Question

Free surface of n-Ge: which way does the band bending move when I change the doping or the surface states?

I am modelling the free surface of n-type germanium with a donor density N = 10¹⁶ cm⁻³ at T = 300 K. I assume a constant density of surface states D = 10¹³ cm⁻² eV⁻¹ and a neutrality level E₀ = 0.2 eV above the valence-band edge. What happens to the band bending if I change D, raise the doping, shift the neutrality level, or put fixed charge on the surface?

The doping confuses me most. More donors raise the bulk Fermi level, which should increase the bending, but they also balance the surface charge within a thinner layer, which should decrease it. Which effect wins, and can I tell before solving the problem again?

Answer

Either can win. If the Fermi level at the surface lies less than 2kT above the neutrality level, a little more doping increases the bending; if it lies higher, more doping decreases it. This follows from one response formula that covers all four of your changes.

The starting point

Let q > 0 be the elementary charge, k Boltzmann's constant, and qV > 0 the upward bending of the bands toward the surface. The premises are equilibrium, uniform and fully ionized donors, Boltzmann statistics in the bands, and no field outside the crystal. The surface states are filled up to the Fermi level and are neutral when filled to E₀. In the depletion approximation, a layer of width W carries the charge density qN and the crystal beyond it is neutral.

I use the compiled values Eg = 0.66 eV for the gap (Wing 2021) and ε/ε₀ = 16.2 for the static dielectric constant (Ioffe Institute). For the effective densities of states of the conduction and valence bands I assume Nc = 10¹⁹ cm⁻³ and Nv = 5 × 10¹⁸ cm⁻³. Since these two, D and E₀ are assumed, the results belong to the model.

In the bulk the Fermi level lies ξ = kT ln(Nc/N) below the conduction-band edge. At the surface it therefore lies Eg − ξ − qV above the valence-band edge, and it meets the neutrality level at the bending V₀, taken to be positive:

qV₀ = Eg − E₀ − kT ln(Nc/N).  (1)

Write Δ = V₀ − V, so that the surface Fermi level is qΔ above the neutrality level. The surface states then hold the charge −q²DΔ per area. Poisson's equation gives V = qNW²/(2ε), so the depletion layer holds qNW = √(2qεNV). The two charges cancel, which means Δ = a√V, or

V + a√V = V₀, with a = √(2qεN)/(q²D).  (2)

The positive root is

√V = −a/2 + √(a²/4 + V₀).  (3)

Pinning means Δ ≪ V₀. Because Δ/V₀ = (a/√V₀)√(V/V₀), this is equivalent to a ≪ √V₀.

Your parameters give V₀ = 281 mV and a/√V₀ = 0.0798, so the surface is pinned, with V = 260 mV, Δ = 21.6 mV and W = 216 nm. I will also follow the barrier Φ, the height of the conduction-band edge above the Fermi level at the surface:

Φ = qV + ξ = Eg − E₀ − qΔ = 438 meV.

The response formula

Mark values after a change with a prime, and write δV = V′ − V and so on. Subtract (2) from its primed version and use √V′ − √V = δV/(√V + √V′). For a change of any size,

δV = K′ (δV₀ − Δ·δa/a), with K′ = 1/[1 + a′/(√V + √V′)].  (4)

Since 0 < K′ < 1, the bracket (δV₀ − Δ·δa/a) gives the sign of δV and an upper bound on its size, without knowledge of V′. To estimate the size, replace K′ by its value for a vanishing change,

K = 1/[1 + a/(2√V)] = 0.960.

Predictions by reasoning

1. Change the density of surface states. V₀ stays fixed and a ∝ 1/D. More states hold a given charge with a smaller Δ, so V moves toward V₀. Doubling D makes the bracket +Δ/2, and halving D makes it −Δ. No increase of D can gain more than Δ.

Cutting D to a tenth makes the bracket −9Δ. Here a grows and V falls, so K′ < K and the estimate will overstate the loss. The ratio a/√V₀ becomes 0.798, and the pinning condition no longer holds.

2. Multiply the doping by f > 1. Equation (1) gives δV₀ = (kT/q) ln f, while a ∝ √N. The bracket is

(kT/q) ln f − Δ(√f − 1).  (5)

These two terms are your two competing effects. For f close to 1 they combine to (kT/q − Δ/2) ln f, so the sign changes at Δ = 2kT/q = 51.7 mV. Your Δ is below this threshold. For doubled doping the terms of (5) are 17.9 mV and 8.93 mV, and the bending rises. On the surface with a tenth of the states, Δ = 152 mV and the second term is 63.0 mV, so the same doubling lowers the bending.

The barrier falls in both cases. By (4) and (5), qδV < kT ln f, and hence δΦ = qδV − kT ln f is negative.

3. Raise the neutrality level by 50 meV. Now a stays fixed and δV₀ = −δE₀/q. The bending falls by about KδE₀/q, which is nearly the whole shift: a pinned Fermi level follows the neutrality level.

4. Add n = 10¹¹ cm⁻² fixed positive elementary charges to the surface. The charge balance becomes qn + √(2qεNV) = q²D(V₀ − V). This is (2) with V₀ lowered by n/(qD) = 10 mV, so the bending falls by about K times that amount.

The calculation

The estimate below is (4) with K in place of K′. The calculated δV comes from solving (3) before and after the change. The last row starts from the surface with D/10, for which K = 0.630; all the others start from your parameters.

Change | estimated δV (mV) | calculated δV (mV) | δΦ (meV)
D doubled | 10.4 | 10.6 | 10.6
D halved | -20.7 | -19.9 | -19.9
D cut to a tenth | -186.4 | -130.6 | -130.6
N doubled | 8.6 | 8.5 | -9.4
N raised tenfold | 12.4 | 11.4 | -48.1
E₀ raised | -48.0 | -47.9 | -47.9
Fixed charge added | -9.6 | -9.6 | -9.6
N doubled at D/10 | -28.4 | -24.1 | -42.0

Every sign is as predicted. The estimates are within a tenth of the calculated changes, except in the two rows with D/10, where they are too large in magnitude.

The electron and hole densities at the surface are N exp(−qV/kT) and Nv exp[−(Eg − Φ)/kT]. Over all these cases they reach at most 0.017 and 0.14 times the donor density, respectively, so the donors dominate the space charge there, as the depletion premise requires.

What this means for your doping question

Since Φ falls with increasing N, Δ grows. The bending therefore rises until Δ reaches 2kT/q and falls afterwards. With Δ² = a²V, the maximum lies where

a²(V₀ − 2kT/q) = (2kT/q)².

Both a and V₀ depend on N. Solving for your D gives N = 5.5 × 10¹⁶ cm⁻³ and a largest bending of 274 mV, so the tenfold increase has already passed the maximum.

How does the doping at which the bending turns over depend on the density of surface states? The plot shows V from (3) against N for your D, for 2D and for D/2, at T = 300 K and E₀ = 0.2 eV, together with the limit of complete pinning, V₀. Each curve peaks where it crosses the line V₀ − 2kT/q, so more surface states keep the bending close to V₀ up to a higher doping and give a higher maximum.

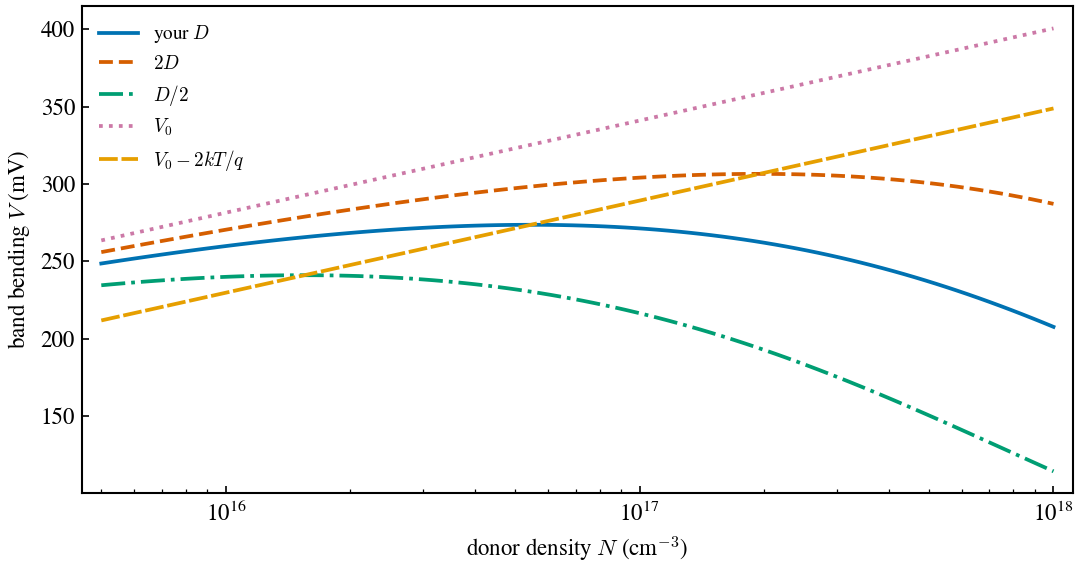

The small δV in that row comes from the near cancellation of the two terms in (5), 59.5 mV against 46.6 mV. In the limit of complete pinning, a → 0, the barrier would stay fixed and the bending would rise by the full 59.5 mV. At your D, the bending rises by 11.4 mV and the barrier drops by 48.1 meV, so most of the shift of the bulk Fermi level reappears at the surface.